\section{Ambarzumian's theorem and the overtones of a free rod}

\subsection*{Problem}

A straight rod of length $L=1$~m has a circular cross-section of radius $R(z)$, $0\le z\le L$, where $R$ is positive and twice continuously differentiable. It is made of a model steel with an assumed Young's modulus $Y=200$~GPa and an assumed density $\rho=8000~\mathrm{kg\,m^{-3}}$; all frequencies below are those of this model. The cross-section varies slowly, and longitudinal motion is described by the following premises, adopted for every mode number: plane sections remain plane, the stress is uniaxial and proportional to the strain, and lateral inertia is omitted. Both ends are free. The eigenfrequencies are $f_0<f_1<f_2<\dots$, where $f_0=0$ belongs to the rigid translation. We call the spectrum \emph{harmonic} if $f_n=nf_1$ for all $n$, and the ends \emph{untapered} if $dR/dz=0$ at $z=0$ and at $z=L$.

\begin{enumerate}
\item[(a)] Reduce the mode equation to a Schr\"odinger equation on $[0,\pi]$ and find the frequencies of the uniform rod.
\item[(b)] Prove that a rod with untapered ends and a harmonic spectrum is uniform.
\item[(c)] A waisted rod has the profile
\begin{equation}\label{eq:waist}
R(z)=R_0\exp\!\left(\varepsilon\cos\frac{2\pi z}{L}\right),
\end{equation}
with $R_0=10$~mm and $\varepsilon=0.1$. Find how its high modes depart from those of the uniform rod, and compute $f_n$ for $n=1,2,3,5,10$. What bound on the ratio of the largest to the smallest radius follows from the high modes alone?
\item[(d)] A tapered rod has the profile
\begin{equation}\label{eq:taper}
R(z)=\frac{R_0}{1+\beta z/L},
\end{equation}
with the same $R_0$ and $\beta=0.25$. Find its spectrum.
\item[(e)] Decide whether the uniqueness theorem for the potential, proved in (b), remains true with Dirichlet conditions.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Reduction to Schr\"odinger form.}
Let $U(z,t)$ be the axial displacement and $A=\pi R^2$ the area of the section. The axial force is $YA\,\partial_zU$, so Newton's law for a slice and the absence of force at the ends read
\begin{equation}\label{eq:motion}
\rho A\,\partial_t^2U=\partial_z\!\left(YA\,\partial_zU\right),
\qquad \partial_zU=0\quad\text{at } z=0,\,L .
\end{equation}
Put $U=u\cos(2\pi ft)$ and introduce
\begin{equation}\label{eq:scales}
x=\frac{\pi z}{L},\qquad r=\frac{R}{R_0},\qquad
c=\sqrt{\frac{Y}{\rho}},\qquad f_*=\frac{c}{2L},\qquad
E=\left(\frac{f}{f_*}\right)^{2}.
\end{equation}
The quantities $x$, $r$ and $E$ are dimensionless. A prime denotes $d/dx$, and a bar denotes the mean over $0\le x\le\pi$. Equation~\eqref{eq:motion} becomes
\begin{equation}\label{eq:horn}
(r^2u')'+E\,r^2u=0,\qquad u'(0)=u'(\pi)=0 .
\end{equation}
Multiplication by $u$ and integration by parts give $E\int_0^\pi r^2u^2\,dx=\int_0^\pi r^2u'^2\,dx$. Hence $E\ge0$, and the lowest eigenvalue is $E_0=0$, with constant $u$, for every profile.

Now set $\psi=ru$. Then $r^2u'=r\psi'-r'\psi$, whose derivative is $r\psi''-r''\psi$, and therefore
\begin{equation}\label{eq:schr}
-\psi''+V\psi=E\psi,\qquad V=\frac{r''}{r}=a'+a^2,\qquad a=\frac{r'}{r}.
\end{equation}
Since $ru'=\psi'-a\psi$, the free ends impose
\begin{equation}\label{eq:robin}
\psi'-a\psi=0\quad\text{at } x=0,\,\pi .
\end{equation}
For untapered ends $a(0)=a(\pi)=0$, and these are the Neumann conditions $\psi'(0)=\psi'(\pi)=0$.

The uniform rod has $V=0$, $\psi_n=\cos nx$ and $E_n=n^2$. Its frequencies are $nf_*$, with
\begin{equation}\label{eq:fstar}
c=\sqrt{\frac{200~\mathrm{GPa}}{8000~\mathrm{kg\,m^{-3}}}}
=5000~\mathrm{m\,s^{-1}},\qquad
f_*=\frac{5000~\mathrm{m\,s^{-1}}}{2\times1~\mathrm{m}}
=2500~\mathrm{Hz}.
\end{equation}

\paragraph{(b) The uniqueness theorem.}
We prove Ambarzumian's theorem: \emph{if $V$ is real and continuous on $[0,\pi]$, and the problem $-\psi''+V\psi=E\psi$, $\psi'(0)=\psi'(\pi)=0$ has the eigenvalues $E_n=n^2$, $n=0,1,2,\dots$, then $V=0$.} The high eigenvalues will fix the mean of $V$, and the lowest one will then fix $V$ itself.

\emph{Step 1: the high eigenvalues.} The eigenvalues are the min--max values of the Rayleigh quotient
\begin{equation}\label{eq:rayleigh}
Q[\phi]=\frac{\int_0^\pi\left(\phi'^2+V\phi^2\right)dx}{\int_0^\pi\phi^2\,dx}.
\end{equation}
With $M=\max|V|$, the potential changes $Q$ by at most $M$ for any $\phi$. The min--max principle then gives
\begin{equation}\label{eq:crude}
|E_n-n^2|\le M .
\end{equation}
For large $n$ we may thus write $E_n=k^2$ with $k=n+\delta$ and $\delta=O(1/n)$.

An eigenfunction cannot vanish at $x=0$, because its derivative vanishes there, so we normalise it by $\psi(0)=1$. Variation of constants turns the differential equation into
\begin{equation}\label{eq:volterra}
\psi(x)=\cos kx+\frac1k\int_0^x\sin k(x-t)\,V(t)\,\psi(t)\,dt .
\end{equation}
It follows that $\max|\psi|\le1+(\pi M/k)\max|\psi|$, so that $\max|\psi|\le2$ once $k\ge2\pi M$. Inserting this bound in \eqref{eq:volterra} gives $\psi=\cos kx+O(1/k)$, uniformly in $x$. Differentiating \eqref{eq:volterra} and imposing $\psi'(\pi)=0$, we obtain
\begin{equation}\label{eq:secular}
k\sin k\pi=\int_0^\pi\cos k(\pi-t)\,V(t)\cos kt\,dt+O(1/k).
\end{equation}
The left side equals $(-1)^n\pi n\delta+O(1/n^2)$. On the right, replacing $k$ by $n$ costs $O(1/n)$, and $\cos n(\pi-t)=(-1)^n\cos nt$. Therefore
\begin{equation}
2n\delta=\frac2\pi\int_0^\pi V(t)\cos^2nt\,dt+O(1/n).
\end{equation}
Define the cosine coefficients
\begin{equation}\label{eq:coeff}
v_j=\frac1\pi\int_0^\pi V(x)\cos jx\,dx,\qquad v_0=\overline V .
\end{equation}
Using $2\cos^2nt=1+\cos2nt$ and $E_n=n^2+2n\delta+\delta^2$, we find $E_n=n^2+\overline V+v_{2n}+O(1/n)$. By the Riemann--Lebesgue lemma $v_{2n}\to0$, and so
\begin{equation}\label{eq:asym}
E_n=n^2+\overline V+o(1).
\end{equation}
If $E_n=n^2$ for all $n$, then $\overline V=0$.

\emph{Step 2: the lowest eigenvalue.} By Rayleigh's principle $Q[\phi]\ge E_0$, with equality if and only if $\phi$ is a multiple of the ground state. The constant function satisfies the Neumann conditions and gives
\begin{equation}\label{eq:trial}
E_0\le Q[1]=\overline V .
\end{equation}
Here $E_0=0$ by hypothesis and $\overline V=0$ by Step~1. The inequality is saturated, so $\phi=1$ is an eigenfunction with eigenvalue zero. Substituting it in the differential equation gives $V(x)=0$ at every point, which proves the theorem.

\emph{Step 3: the rod.} A harmonic spectrum means $E_n=n^2E_1$. This is compatible with \eqref{eq:crude} for all $n$ only if $E_1=1$, that is, $f_1=f_*$. The theorem now gives $r''=0$, and with $r'(0)=0$ the radius is constant. A rod with untapered ends and a harmonic spectrum is therefore uniform, and with the present data its fundamental is $2500$~Hz. The value of the constant radius remains undetermined, because multiplying $r$ by a constant leaves \eqref{eq:horn} unchanged.

\paragraph{(c) The waisted rod.}
For untapered ends the term $a'$ in \eqref{eq:schr} has zero mean, so that
\begin{equation}\label{eq:meanV}
\overline V=\overline{a^2}=\frac1\pi\int_0^\pi\left(\frac{r'}{r}\right)^2dx .
\end{equation}
This is positive for every nonuniform rod with such ends. Restoring the units in \eqref{eq:asym} gives
\begin{equation}\label{eq:Delta}
\Delta\equiv\lim_{n\to\infty}\left(f_n^2-n^2f_*^2\right)=f_*^2\,\overline V
=\frac{c^2}{4\pi^2L}\int_0^L\left(\frac1R\frac{dR}{dz}\right)^2dz .
\end{equation}
Taking the square root of \eqref{eq:asym} instead, we have
\begin{equation}\label{eq:fshift}
f_n-nf_*=\frac{f_*\overline V}{2n}+o(1/n).
\end{equation}
All sufficiently high modes of a nonuniform rod with untapered ends thus lie above the corresponding modes of the uniform rod.

The profile \eqref{eq:waist} has $r=\exp(\varepsilon\cos2x)$ and $a=-2\varepsilon\sin2x$, so its ends are untapered. Its radius falls from $11.05$~mm at the ends to $9.05$~mm at the middle. The potential is
\begin{equation}\label{eq:Vwaist}
V=-4\varepsilon\cos2x+4\varepsilon^2\sin^22x
=2\varepsilon^2-4\varepsilon\cos2x-2\varepsilon^2\cos4x ,
\end{equation}
with the nonzero coefficients $v_0=2\varepsilon^2$, $v_2=-2\varepsilon$ and $v_4=-\varepsilon^2$. Hence
\begin{equation}
\overline V=0.0200,\qquad
\Delta=\frac{c^2\varepsilon^2}{2L^2}=0.125~\mathrm{kHz^2},\qquad
\frac{f_*\overline V}{2n}=\frac{25.0~\mathrm{Hz}}{n}.
\end{equation}

To find individual frequencies, expand $\psi$ in the orthonormal functions $s_m\sqrt{2/\pi}\,\cos mx$, where $s_0=1/\sqrt2$ and $s_m=1$ for $m\ge1$. The product formula for cosines gives the matrix of the operator in \eqref{eq:schr} as
\begin{equation}\label{eq:matrix}
H_{mn}=n^2\delta_{mn}+s_ms_n\left(v_{|m-n|}+v_{m+n}\right).
\end{equation}
Diagonalising the block $0\le m,n\le19$ and using $f_n=f_*\sqrt{E_n}$ yields the following values. Enlarging the block to $0\le m,n\le23$ leaves the printed figures unchanged.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$n$ & $E_n-n^2$ & $f_n$ (Hz) & $f_n-nf_*$ (Hz) & $f_*\overline V/2n$ (Hz)\\
\hline
1 & $-0.1854$ & $2256.4$ & $-243.60$ & $25.00$\\
2 & $0.0267$ & $5016.6$ & $16.63$ & $12.50$\\
3 & $0.0229$ & $7509.5$ & $9.53$ & $8.33$\\
5 & $0.0208$ & $12505.2$ & $5.21$ & $5.00$\\
10 & $0.0202$ & $25002.5$ & $2.53$ & $2.50$\\
\hline
\end{tabular}
\end{center}

At $n=10$ the shift $E_n-n^2$ exceeds its limit $\overline V$ by $1.0$ per cent. The fundamental is shifted downwards, and its sign follows from the coefficient $v_2$. The function $\cos x$ is odd about the midpoint and hence orthogonal to the even ground state $\psi_0=r$. Rayleigh's principle then gives $E_1\le H_{11}=1-2\varepsilon+2\varepsilon^2$, or $f_1\le2263.8$~Hz, which is below $f_*$.

The overtones, in contrast, lie above those of the uniform rod, and their shifts approach the high-mode law \eqref{eq:fshift} quickly from above. The plot shows $f_n-nf_*$ from the diagonalisation for $2\le n\le12$ together with the curve $f_*\overline V/2n$, for $\varepsilon=0.1$ and $f_*=2500$~Hz. The fundamental, with its shift of $-243.6$~Hz, lies far below the range shown.

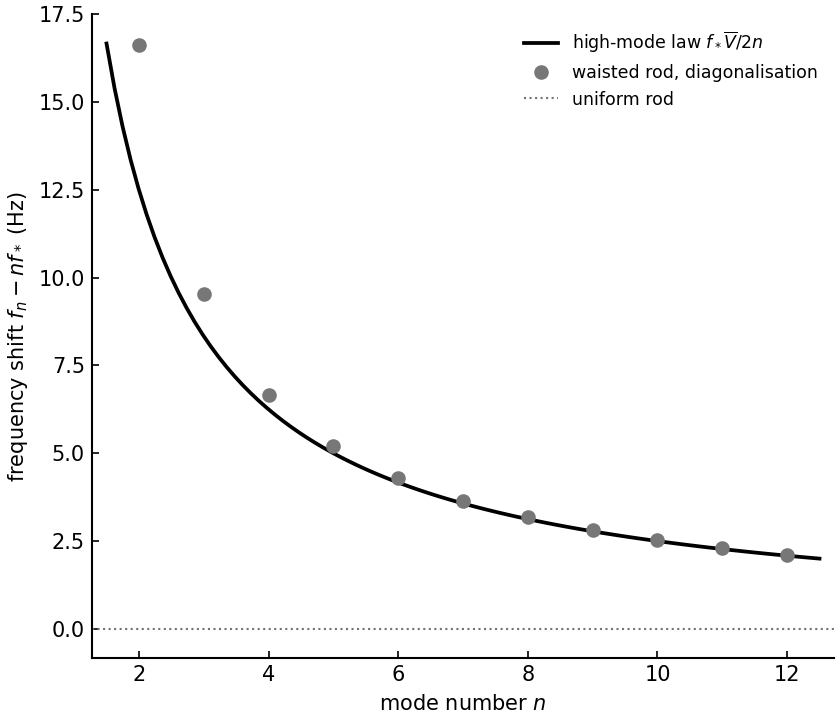

The limit $\Delta$ also bounds the nonuniformity. Integrating $a=(\ln r)'$ between the narrowest and the widest section, and applying the Cauchy--Schwarz inequality together with \eqref{eq:meanV}, we get
\begin{equation}\label{eq:bound}
\ln\frac{R_{\max}}{R_{\min}}\le\int_0^\pi|a|\,dx\le\pi\sqrt{\overline V}
=\frac{\pi\sqrt\Delta}{f_*}.
\end{equation}
Any rod of this length and material with untapered ends and $\Delta=0.125~\mathrm{kHz^2}$ therefore has $R_{\max}/R_{\min}\le1.56$. The waisted rod has $e^{2\varepsilon}=1.22$. For $\Delta=0$ the bound reproduces the uniformity found in (b).

\paragraph{(d) The tapered rod.}
With $D=d/dx$, the operator in \eqref{eq:schr} factorises, and exchanging its factors gives its Darboux partner:
\begin{equation}\label{eq:darboux}
(-D-a)(D-a)=-D^2+a^2+a',\qquad
(D-a)(-D-a)=-D^2+a^2-a' .
\end{equation}
For a mode with $E>0$ the function $\chi=(D-a)\psi=ru'$ is not identically zero. By \eqref{eq:robin} and \eqref{eq:darboux} it obeys
\begin{equation}\label{eq:partner}
-\chi''+(a^2-a')\chi=E\chi,\qquad\chi(0)=\chi(\pi)=0 .
\end{equation}
Conversely, if $\chi$ solves \eqref{eq:partner} with $E>0$, then $\psi=(-D-a)\chi$ satisfies $(D-a)\psi=E\chi$. It is therefore nonzero and solves \eqref{eq:schr} with the conditions \eqref{eq:robin}. The positive eigenvalues of the free rod coincide with those of \eqref{eq:partner}.

For the profile \eqref{eq:taper}, $r=1/(1+bx)$ with $b=\beta/\pi$. Then $a=-b/(1+bx)$ and $a'=a^2$, so the partner potential vanishes. Thus $\chi_n=\sin nx$ and $E_n=n^2$ for $n\ge1$, and up to normalisation the displacements are
\begin{equation}\label{eq:modes}
u_n=(1+bx)\cos nx-\frac bn\sin nx,\qquad u_n'=-n(1+bx)\sin nx .
\end{equation}
Including the translation, the spectrum is $f_n=n\times2500$~Hz, $n=0,1,2,\dots$, the same as that of the uniform rod. Yet the radius falls from $10$~mm to $8$~mm, and the potential is not zero:
\begin{equation}
V=\frac{2b^2}{(1+bx)^2},\qquad
\overline V=\frac{2b^2}{1+\beta}=0.0101.
\end{equation}
The slopes $dR/dz$ at the two ends are $-R_0\beta/L=-2.50~\mathrm{mm\,m^{-1}}$ and $-R_0\beta/[L(1+\beta)^2]=-1.60~\mathrm{mm\,m^{-1}}$. The conditions \eqref{eq:robin} are consequently not Neumann conditions for $\psi$, and the theorem does not apply. Since the construction works for arbitrarily small $\beta>0$, slow variation of the section cannot replace the premise of untapered ends in (b).

\paragraph{(e) Dirichlet conditions.}
With $\psi(0)=\psi(\pi)=0$ the potential $V=0$ has the eigenvalues $n^2$, $n\ge1$. The constant trial function of Step~2 is no longer admissible, and we now construct a nonzero potential with the same eigenvalues. For any $\gamma>0$ define
\begin{equation}\label{eq:theta}
\theta=1+\gamma\int_0^x\sin^2t\,dt,\qquad
g=\frac{\gamma\sin x}{\theta},\qquad
p=\frac{\theta'}{\theta}=g\sin x,\qquad V_D=-2p' .
\end{equation}
The potential $V_D$ is smooth because $\theta\ge1$. It is not identically zero, because $p$ vanishes at the ends and is positive between them. Differentiating $g$ twice and using $p'+p^2=2g\cos x$ gives $-g''+V_Dg=g$. Now put
\begin{equation}\label{eq:dirmodes}
\psi_n=\sin nx-gJ_n,\qquad J_n=\int_0^x\sin t\,\sin nt\,dt .
\end{equation}
Substitution, with the equation for $g$ and $V_D=-2(g\sin x)'$, yields
\begin{equation}
-\psi_n''+V_D\psi_n=n^2\sin nx-gJ_n-g\left(\cos x\sin nx-n\sin x\cos nx\right).
\end{equation}
The bracket equals $(n^2-1)J_n$, since both vanish at $x=0$ and have the same derivative. The right side is therefore $n^2\psi_n$. Moreover $\psi_n$ vanishes at both ends, because $g$ does, and $\psi_n'(0)=n\ne0$. Every $n^2$ with $n\ge1$ is thus a Dirichlet eigenvalue of $V_D$.

It remains to exclude further eigenvalues. Number the Dirichlet eigenvalues $E_1<E_2<\dots$; the min--max argument behind \eqref{eq:crude} gives $|E_j-j^2|\le\max|V_D|$. Every other square differs from $n^2$ by at least $2n-1$, so for $2n-1>\max|V_D|$ the eigenvalue $n^2$ must be $E_n$. The $n$ numbers $1,4,\dots,n^2$ are then the $n$ lowest eigenvalues, and $n$ may be taken arbitrarily large. For every $\gamma>0$ the nonzero potential $V_D$ has the same Dirichlet spectrum as $V=0$, and the Dirichlet analogue of Ambarzumian's theorem is false.